# Copper-oxide bands beside the one-orbital square lattice

The one-orbital square lattice has the band $-2t(\cos k_xa+\cos k_ya)$. Its density of states has a step at each edge and a logarithmic peak exactly midway, where the half-filled band ends. A CuO₂ sheet of La₂CuO₄ adds an oxygen between neighbouring coppers. Here are the two bands in which copper and oxygen mix, from a tight-binding model at three lattice constants $a$: the sheet's own preferred value, that of the La-O layers, and the compromise they reach when bonded.

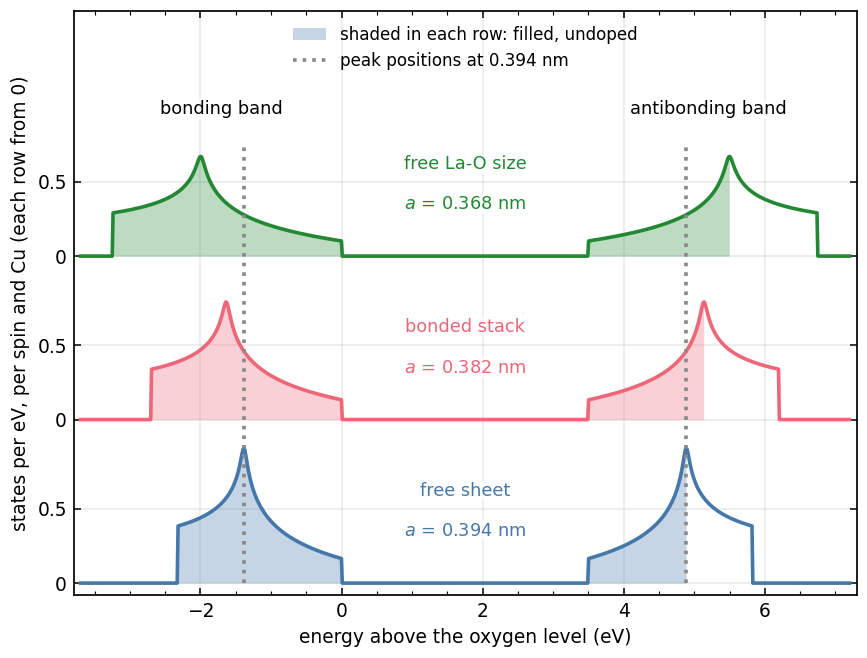

**What carries over.** Both models count the same momenta. With the oxygen level at zero, the copper level at $\Delta=3.5$ eV and Cu-O hopping $\tau$, the bands drawn obey

$$\varepsilon(\varepsilon-\Delta)=4\tau^2 s,\qquad s=1-\tfrac12(\cos k_xa+\cos k_ya).$$

The steps lie at $s=0$ and $s=2$, the peak at $s=1$. You can check this on the blue antibonding band: the product $\varepsilon(\varepsilon-\Delta)$ at its outer edge should be twice that at its peak. The peaks would be infinitely high in the ideal model; the drawing rounds them off.

**What changes.** One copper and two oxygen orbitals per cell give three bands instead of one. The third, not drawn, is an oxygen combination that does not couple to copper, so all its states sit at zero energy, filled.

In the drawn bands, solving for $\varepsilon$ takes a square root, which squeezes the high-$s$ end of the antibonding band. Its peak therefore sits off centre, and its two steps differ in height.

**What the settings do.** $\Delta$ fixes the inner edges, which stay put in all three rows. $\tau$ moves the peaks and outer edges. It is set to 1.3 eV in the blue row and grows as $a^{-7/2}$ on compression.

For $\Delta\gg\tau$ the square root becomes a straight line:

$$\varepsilon\approx\Delta+\frac{4\tau^2}{\Delta}-\frac{2\tau^2}{\Delta}(\cos k_xa+\cos k_ya).$$

This is the one-orbital band with $t=\tau^2/\Delta$, plus a constant. For the blue row it predicts a width of $8\tau^2/\Delta\approx3.9$ eV. Measure the blue antibonding band against that: the sheet is well outside this limit.

**The constant that matters.** In the one-orbital model as usually written, the half-filling level stays at zero however much $t$ grows. Any force that depends on that level moving is lost. In the figure, follow the right-hand end of the antibonding shading from blue to green. Divide its shift by the 0.026 nm change in $a$, and you get a slope of roughly 23 eV/nm. An electron removed there takes away more energy when the sheet is smaller, so a hole pulls the lattice inward. The simplified band keeps this pull only if its $a$-dependent constant $4\tau^2/\Delta$ is kept too.

The slope assumes site levels that do not shift with $a$, and it omits direct oxygen-oxygen hopping. The half-filled metal is also the model's: real undoped La₂CuO₄ is an insulator, because holes on copper repel each other.